\section*{How a Coriolis shift responds to a change of parameters}

Rotation couples two vibrations of a model process-gas molecule and shifts its levels. How does the shift respond when the rotation, the coupling or the vibrational spacing changes? To answer, we need to know which levels are coupled.

\subsection*{Body-fixed components}

Set $\hbar=1$ and sum over repeated indices. Greek indices label laboratory axes, Latin ones the molecular axes $x,y,z$; both frames are right-handed. The direction cosines $\lambda_{\alpha a}=\mathbf e_\alpha\cdot\mathbf e_a$ commute with one another, and the total angular momentum obeys $[J_\alpha,\lambda_{\beta b}]=i\epsilon_{\alpha\beta\gamma}\lambda_{\gamma b}$.

The component $J_a=\lambda_{\alpha a}J_\alpha$ is a scalar product, so it commutes with every $J_\beta$. Since $[J_a,\lambda_{\beta b}]=i(\mathbf e_b\times\mathbf e_a)_\beta$,
\begin{equation}
[J_a,J_b]=[J_a,\lambda_{\beta b}]J_\beta=-i\epsilon_{abc}J_c .
\end{equation}
Thus $[J_x,J_y]=-iJ_z$, opposite in sign to the laboratory rule. It follows that $[J_z,J_x\mp iJ_y]=\pm(J_x\mp iJ_y)$ and $(J_x\pm iJ_y)(J_x\mp iJ_y)=\mathbf J^2-J_z(J_z\pm1)$. With body projection $K$, laboratory projection $M$ and phases chosen to give positive coefficients,
\begin{equation}
(J_x\mp iJ_y)|J,K,M\rangle=\sqrt{J(J+1)-K(K\pm1)}\,|J,K\pm1,M\rangle .
\end{equation}

\subsection*{The model}

Take a symmetric top with rotational constants $A$ (about $z$) and $B$. One quantum occupies either an axial vibration ($l=0$) or a degenerate transverse vibration ($l=\pm1$), offset by $\Delta$. Spin-1 matrices $\ell_a$ act on these three states, commute with $J_a$ and obey $[\ell_x,\ell_y]=i\ell_z$; $l$ is the eigenvalue of $\ell_z$. With Coriolis constants $\zeta_z$ and $\zeta$, the model Hamiltonian in wavenumber units is
\begin{equation}
H=\Delta\ell_z^2+AJ_z^2+B(J_x^2+J_y^2)-2\zeta_z AJ_z\ell_z-2\zeta B(J_x\ell_x+J_y\ell_y).
\end{equation}
The last term equals $-\zeta B(J_x-iJ_y)(\ell_x+i\ell_y)$ plus its adjoint, so $K$ and $l$ rise or fall \emph{together}. For $J\ge1$, the state $K=l=0$ therefore couples to $K=l=1$ and $K=l=-1$, each with element $-\sqrt{2}\,\zeta B\sqrt{J(J+1)}$. Their symmetric combination has coupling $V$ and energy $D$ relative to that state:
\begin{equation}
V=-2\zeta B\sqrt{J(J+1)},\qquad D=\Delta+A-B-2\zeta_z A .
\end{equation}
The shift $\delta$ from $BJ(J+1)$ solves $\delta(\delta-D)=V^2$. For $D\ne0$, the root that vanishes with $V$ is
\begin{equation}\label{eq:shift}
\delta=-\frac{V^2}{D}\,\frac{2}{1+\sqrt{1+4(V/D)^2}} .
\end{equation}

Assume $A=5$, $B=0.5$ and $\Delta=20$, all in cm$^{-1}$, with $\zeta_z=0.3$ and $\zeta=0.5$. At $J=5$ this gives the baseline $\delta_0=-0.343$ cm$^{-1}$.

\subsection*{Predict first}

For $|V|\ll|D|$, $\delta\approx-V^2/D$: the levels repel. Change one quantity at a time, with the new model parameters also assumed.

\begin{enumerate}
\item Raise $J$ to 10. Since $V^2\propto J(J+1)$, the downward shift grows by a factor of 3.67.
\item Halve $\zeta$. The downward shift falls to a quarter.
\item Double $\zeta_z$. The partner approaches, with $D$ falling from 21.5 to 18.5 cm$^{-1}$, so the downward shift grows by a factor of 1.16.
\item Set $\Delta=-30$ cm$^{-1}$. The partner now lies below, at $D=-28.5$ cm$^{-1}$, and pushes the level upward: the factor is $-0.754$.
\end{enumerate}

\subsection*{Then calculate}

Equation~\eqref{eq:shift} gives for the model:

\begin{center}
\begin{tabular}{lccc}
Change & Predicted $\delta/\delta_0$ & Calculated $\delta/\delta_0$ & $\delta$ (cm$^{-1}$)\\
\hline
$J$ raised & $3.67$ & $3.53$ & $-1.21$\\
$\zeta$ halved & $0.250$ & $0.253$ & $-0.0869$\\
$\zeta_z$ doubled & $1.16$ & $1.16$ & $-0.397$\\
$\Delta$ negative & $-0.754$ & $-0.759$ & $0.261$
\end{tabular}
\end{center}

Every predicted direction holds. The second factor in Eq.~\eqref{eq:shift} decreases with $|V/D|$, so the predicted ratio is too large in magnitude where $|V/D|$ rises (the first and third changes) and too small where it falls (the second and fourth).

The third change exposes the anomalous sign. Using the laboratory rule for $J_x,J_y$ would pair $l=\pm1$ with $K=\mp1$ and put $+2\zeta_z A$ into $D$. Doubling $\zeta_z$ would then weaken the shift, by a factor of 0.903, whereas the correct algebra strengthens it by a factor of 1.16.

The Coriolis constant $\zeta_z$ runs from 0 to 1 in the figure, at $J=5$ and with $A$, $B$, $\Delta$ and $\zeta$ at their baseline values. The two commutation rules give the same shift at $\zeta_z=0$ and then part: the correct algebra brings the partner closer and pushes the level further down, while the laboratory rule would move the partner away. The estimate $-V^2/D$ follows the correct curve but slightly overstates the downward shift, more so as $D$ falls.

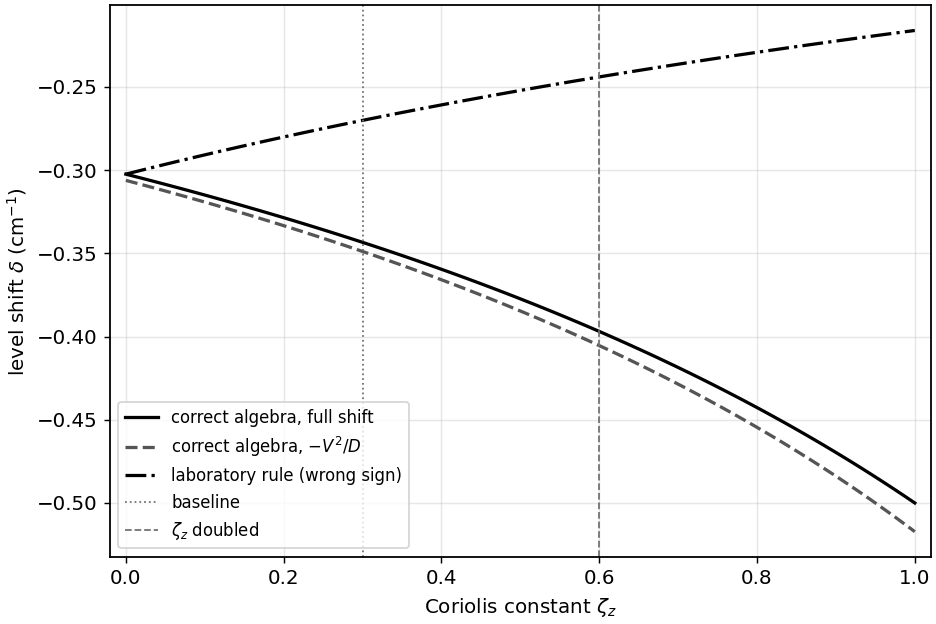

